# Cyclotron resonance of a silicon layer: Drude line and radiative width

I use SI units, $e>0$, electrons of charge $-e$ and isotropic effective mass $m$, and complex amplitudes with the time factor $e^{-i\omega t}$. The static field $B\ge 0$ points along $+z$, the wave travels along $+z$, and its electric field lies in the $xy$ plane. I write $\omega_c=eB/m$ and $\gamma=1/\tau$. The response is taken as local and linear in the wave amplitude. For any in-plane vector $a$ I define

$$a_\pm=a_x\mp i a_y .$$

A field with $E_-=0$ has $E_y=iE_x$. Its real part is proportional to $(\cos\omega t,\sin\omega t)$, which turns from $x$ towards $y$.

## Problem 1. The two circular conductivities

**Find the conductivity of a bulk electron density $n$ for each circular component.**

**Solution.** I start from the Drude equation of motion,

$$m\dot{\mathbf v}=-e(\mathbf E+\mathbf v\times\mathbf B)-m\gamma\mathbf v .$$

Its components are

$$\dot v_x=-\frac{e}{m}E_x-\omega_c v_y-\gamma v_x,\qquad \dot v_y=-\frac{e}{m}E_y+\omega_c v_x-\gamma v_y .$$

I subtract $i$ times the second from the first. The magnetic terms combine to $-\omega_c v_y-i\omega_c v_x=-i\omega_c v_+$. Adding $i$ times the second gives $+i\omega_c v_-$ instead. With $\dot v_\pm=-i\omega v_\pm$,

$$\left[\gamma-i(\omega\mp\omega_c)\right]v_\pm=-\frac{e}{m}E_\pm .$$

The current density is $j_\pm=-nev_\pm$, so $j_\pm=\sigma_\pm E_\pm$ with

$$\boxed{\sigma_\pm=\frac{ne^2}{m}\,\frac{1}{\gamma-i(\omega\mp\omega_c)}}$$

The upper sign is the active component. For $E=0$ and $\gamma=0$ the equations give a velocity that turns from $x$ towards $y$ at the rate $\omega_c$, the same sense as the field with $E_-=0$.

## Problem 2. Absorption of a linear field in the bulk

**The field inside the crystal is linear, along $x$, with amplitude $E$. Find the absorbed power density, and say what a shorter $\tau$ does to it.**

**Solution.** Here $E_+=E_-=E$. Since $j_x=(j_++j_-)/2$,

$$\sigma_{xx}=\frac{\sigma_++\sigma_-}{2}.$$

The mean power density is $\tfrac12\mathrm{Re}(\mathbf j\cdot\mathbf E^*)$, hence

$$p=\frac{|E|^2}{2}\,\frac{\mathrm{Re}\,\sigma_++\mathrm{Re}\,\sigma_-}{2},\qquad \mathrm{Re}\,\sigma_\pm=\frac{ne^2}{m}\,\frac{\gamma}{\gamma^2+(\omega\mp\omega_c)^2}.$$

The active term is a Lorentzian in $\omega_c$, centred at $\omega_c=\omega$. Its height is $ne^2\tau/m$ and its half-width at half height is $\gamma$. I extend $\omega_c$ to negative values, which stand for a reversed field, and integrate:

$$\int_{-\infty}^{\infty}\mathrm{Re}\,\sigma_{xx}\,d\omega_c=\frac{\pi ne^2}{m}.$$

At fixed $n$ and $m$ a shorter $\tau$ therefore lowers each Lorentzian and spreads it, while the area stays the same.

This average assumes that the field inside is linear. A conducting layer transmits the two circular components differently, so I next need the field in the layer for each of them.

## Problem 3. From a bulk layer to a sheet

**Electrons of density $n$ fill a layer of thickness $d$ at the surface of a nonmagnetic crystal with real index $n_s$. The wave arrives from vacuum at normal incidence, and the crystal continues without end behind the layer. Find the transmitted amplitude, and take the limit of a thin layer at fixed $N=nd$.**

**Solution.** Let $k_0=\omega/c$. For either circular component the layer has the complex index $\nu$, with

$$\nu^2=n_s^2+\frac{i\sigma}{\epsilon_0\omega}.$$

Let the incident amplitude be 1, the reflected one $r$, and the one at the far face $t$. Inside the layer $E''=-\nu^2k_0^2E$. At $z=d$ the field must join a wave with $E=t$ and $E'=in_sk_0t$. This gives

$$E(z)=t\left[\cos \nu k_0(d-z)-\frac{in_s}{\nu}\sin \nu k_0(d-z)\right].$$

At $z=0$ both $E$ and $E'$ are continuous, so $E(0)=1+r$ and $E'(0)=ik_0(1-r)$. I eliminate $r$ through $E(0)+E'(0)/(ik_0)=2$. With $\varphi=\nu k_0d$,

$$t=\frac{2}{(1+n_s)\cos\varphi-i(\nu+n_s/\nu)\sin\varphi}.$$

Now let $d\to0$ with $\sigma d$ fixed. Writing $Z_0=1/(\epsilon_0c)$,

$$\varphi^2=n_s^2k_0^2d^2+ik_0d\,Z_0\sigma d\to0,\qquad \nu\sin\varphi\to\nu^2k_0d\to iZ_0\sigma d,\qquad \frac{n_s}{\nu}\sin\varphi\to n_sk_0d\to0 .$$

The result is the sheet formula

$$t_\pm=\frac{2}{1+n_s+Z_0\sigma_\pm d}.$$

Without carriers it reduces to $t_0=2/(1+n_s)$.

## Problem 4. The radiative width

**Find the transmission dip of the active component and its half-width.**

**Solution.** I set $\delta=\omega-\omega_c$ and collect the sheet's constants in a rate:

$$\Gamma=\frac{Ne^2}{\epsilon_0cm(1+n_s)},\qquad \frac{Z_0\sigma_+d}{1+n_s}=\frac{\Gamma}{\gamma-i\delta}.$$

Division of $t_+$ by $t_0$ gives

$$\frac{t_+}{t_0}=\frac{\gamma-i\delta}{\gamma+\Gamma-i\delta}.$$

The missing share of the transmitted power, relative to the crystal without carriers, is

$$\boxed{D_+=1-\left|\frac{t_+}{t_0}\right|^2=\frac{\Gamma(\Gamma+2\gamma)}{(\gamma+\Gamma)^2+\delta^2}}$$

This is a Lorentzian whose half-width at half depth, in angular frequency, is

$$\boxed{W=\frac1\tau+\frac{Ne^2}{\epsilon_0cm(1+n_s)}}$$

In a field sweep at fixed $\omega$ the half-width is $\Delta B=mW/e$. The density that enters is $N$, a number per area.

I can trace $\Gamma$ to a force. The sheet formula rearranges to

$$t_+=t_0-\frac{Z_0\sigma_+d}{1+n_s}\,t_+ .$$

The second term is the field that the sheet current $K=-Nev$ radiates back onto the electrons, $-Z_0K/(1+n_s)$. It exerts the force

$$-e\,\frac{Z_0Nev}{1+n_s}=-m\Gamma v ,$$

a friction that adds to $-m\gamma v$. The rate is proportional to $N$ because each electron feels the field radiated by all of them.

## Problem 5. Where the missing power goes

**Find the share $A_+$ of the incident power that the sheet absorbs. For which $\tau$ is it largest at resonance?**

**Solution.** The incident flux is $|E_i|^2/(2Z_0)$ and the absorbed power per area is $\tfrac12\,\mathrm{Re}(\sigma_+d)\,|t_+E_i|^2$. Their ratio is

$$A_+=|t_+|^2Z_0\,\mathrm{Re}(\sigma_+d)=\frac{4}{1+n_s}\,\frac{\gamma\Gamma}{(\gamma+\Gamma)^2+\delta^2}.$$

It has the same half-width $W$ as the dip. At $\delta=0$,

$$\frac{\partial A_+}{\partial\gamma}=\frac{4\Gamma}{1+n_s}\,\frac{\Gamma-\gamma}{(\gamma+\Gamma)^3}.$$

The absorption is largest at $\gamma=\Gamma$, where $A_+=1/(1+n_s)$. If I start with $\gamma<\Gamma$ and shorten $\tau$, the resonant absorption first rises and then falls. The resonant dip, by contrast, is

$$D_+(0)=1-\left(\frac{\gamma}{\gamma+\Gamma}\right)^2,$$

which falls steadily as $\gamma$ grows.

The limit $\gamma\to0$ separates the two quantities. At resonance $t_+\to0$ and $A_+\to0$, so the whole active component is reflected. The line still has the half-width $\Gamma$, without any dissipation.

## Problem 6. Linear light and the loss of the peak

**The incident wave is linear and the detector collects both transmitted circular components. At fixed $\omega$, at which field is the dip deepest?**

**Solution.** From $|E_+|^2+|E_-|^2=2(|E_x|^2+|E_y|^2)$ and equal incident components, the dip is the mean of $D_+$ and $D_-$. The latter follows from $D_+$ by $\omega_c\to-\omega_c$. So $D=\Gamma(\Gamma+2\gamma)\,L$ with

$$L=\frac12\left[\frac1{W^2+(\omega-\omega_c)^2}+\frac1{W^2+(\omega+\omega_c)^2}\right].$$

I put $a=\omega^2+W^2$ and $u=a+\omega_c^2$. The two denominators have the sum $2u$ and the product $u^2-4\omega^2(u-a)$, hence

$$\frac1L=u-4\omega^2+\frac{4\omega^2a}{u},\qquad u\ge a .$$

The derivative $1-4\omega^2a/u^2$ vanishes at $u=2\omega\sqrt a$ and is positive above it. This point lies inside the range $u>a$ when $2\omega>\sqrt a$, that is, when

$$\boxed{W<\sqrt3\,\omega}$$

The deepest point then lies at

$$\omega_{c,\max}=\sqrt{\omega^2-\left(\sqrt{\omega^2+W^2}-\omega\right)^2},\qquad L_{\max}=\frac{1}{4\omega\left(\sqrt{\omega^2+W^2}-\omega\right)} .$$

It sits below $\omega_c=\omega$, because the tail of the other component grows towards zero field. For $W\ge\sqrt3\,\omega$ the function $1/L$ rises over the whole range, so the dip is deepest at $B=0$, with $L=1/(\omega^2+W^2)$.

The bulk absorption of Problem 2 has the same form with $W$ replaced by $\gamma$. Its peak at nonzero field therefore requires $\omega\tau>1/\sqrt3$.

## Problem 7. Silicon at 24 GHz as $\tau$ falls

**A carrier layer at the surface of bulk silicon is probed at 24 GHz while it warms from 4 K to 40 K. Follow the width, position and depth of the line, and find the temperature at which linear light loses its peak at nonzero field.**

**Solution.** For the lattice I take the compiled static dielectric constant 11.7 (300 K, Ioffe Institute). I assume that it holds at this frequency and at all temperatures used here, which gives $n_s=\sqrt{\epsilon_s}$ = 3.42.

The carriers are a model with these assumed parameters:

- an isotropic mass of 0.2 $m_e$;
- a density of 5 × 10¹⁴ cm⁻³, held fixed with temperature;
- a layer thickness of 2000 nm;
- a scattering time $\tau=\tau_1(T_1/T)^{3/2}$ with $\tau_1$ = 100 ps at $T_1$ = 4 K.

The results below belong to this model.

The angular frequency is $\omega$ = 1.51 × 10¹¹ s⁻¹, and $\omega_c=\omega$ at $B$ = 0.171 T. The sheet density is $N=nd$ = 1.00 × 10¹¹ cm⁻², so

$$\Gamma=\frac{Ne^2}{\epsilon_0cm(1+n_s)}$$

equals 1.20 × 10¹⁰ s⁻¹.

First I check the sheet limit where the layer conducts best, at 4 K and $\omega_c=\omega$. The slab formula of Problem 3 gives $|t_+/t_0|^2$ = 0.2065, and the sheet formula gives 0.2065. They agree to within one part in a thousand, and I use the sheet formula from here on.

In the table, $\Delta B$ is the half-width of the active circular component. The last two columns give the field and the depth of the deepest point for linear light.

| $T$ (K) | $\tau$ (ps) | $\omega\tau$ | $W/\omega$ | $\Delta B$ (T) | deepest at (T) | depth $D$ |
|---|---|---|---|---|---|---|
| 4 | 100 | 15.1 | 0.146 | 0.0250 | 0.171 | 0.399 |
| 10 | 25.3 | 3.81 | 0.342 | 0.0586 | 0.171 | 0.212 |
| 20 | 8.94 | 1.35 | 0.821 | 0.141 | 0.164 | 0.106 |
| 40 | 3.16 | 0.477 | 2.18 | 0.373 | 0 | 0.0593 |

At 4 K the radiative part $\Gamma/W$ is 54.6 percent of the width. If I read the width as $1/\tau$ alone, I get 45.4 ps in place of the true 100 ps. At 40 K the radiative part is down to 3.66 percent, because $\gamma$ has grown while $\Gamma$ has stayed fixed.

The resonant absorption of the active component takes a different course. Setting $\gamma=\Gamma$ gives

$$T_m=T_1(\Gamma\tau_1)^{2/3},$$

which is 4.52 K. From 4 K up to $T_m$ the absorbed share rises, to 0.226 of the incident power, and above $T_m$ it falls.

The peak for linear light is lost when $\gamma+\Gamma=\sqrt3\,\omega$. With the assumed law for $\tau$,

$$T^*=T_1\left[\tau_1\left(\sqrt3\,\omega-\Gamma\right)\right]^{2/3},$$

which is 34.1 K. In the bulk absorption, with $\Gamma$ absent, the same condition gives 35.2 K. Radiative damping thus makes the layer lose its peak at a lower temperature than the bulk absorption does.

The plot below shows the dip $D$ for linear light against the field at three temperatures of the model, with the frequency fixed at 24 GHz and the sheet density at 1.00 × 10¹¹ cm⁻². At 10 K the dip has a clear peak close to $\omega_c=\omega$, and at 20 K the peak is lower, broader and shifted slightly to smaller field. At 40 K, above $T^*$, no peak at nonzero field is left, and the dip falls steadily from $B=0$.

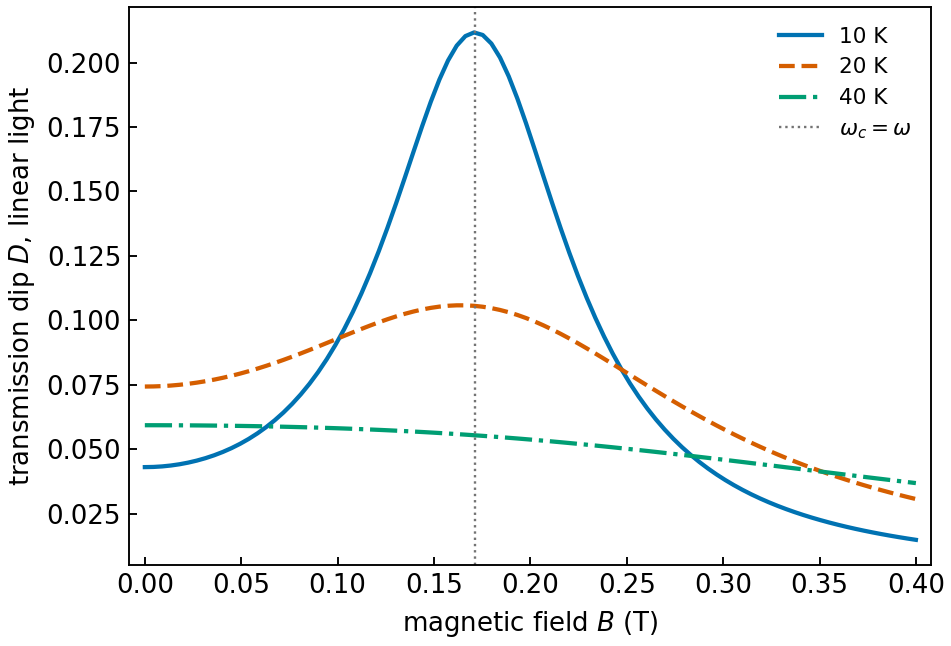

Above $T^*$ a field sweep with linear light shows a dip that is deepest at $B=0$ and fades as $B$ grows. The active circular component keeps its Lorentzian centred at $\omega_c=\omega$ at every temperature of the model. With that polarisation I can still read $m$ from the centre, and $\tau$ from the half-width after subtracting $\Gamma$:

$$\frac1\tau=\frac{e\,\Delta B}{m}-\frac{Ne^2}{\epsilon_0cm(1+n_s)} .$$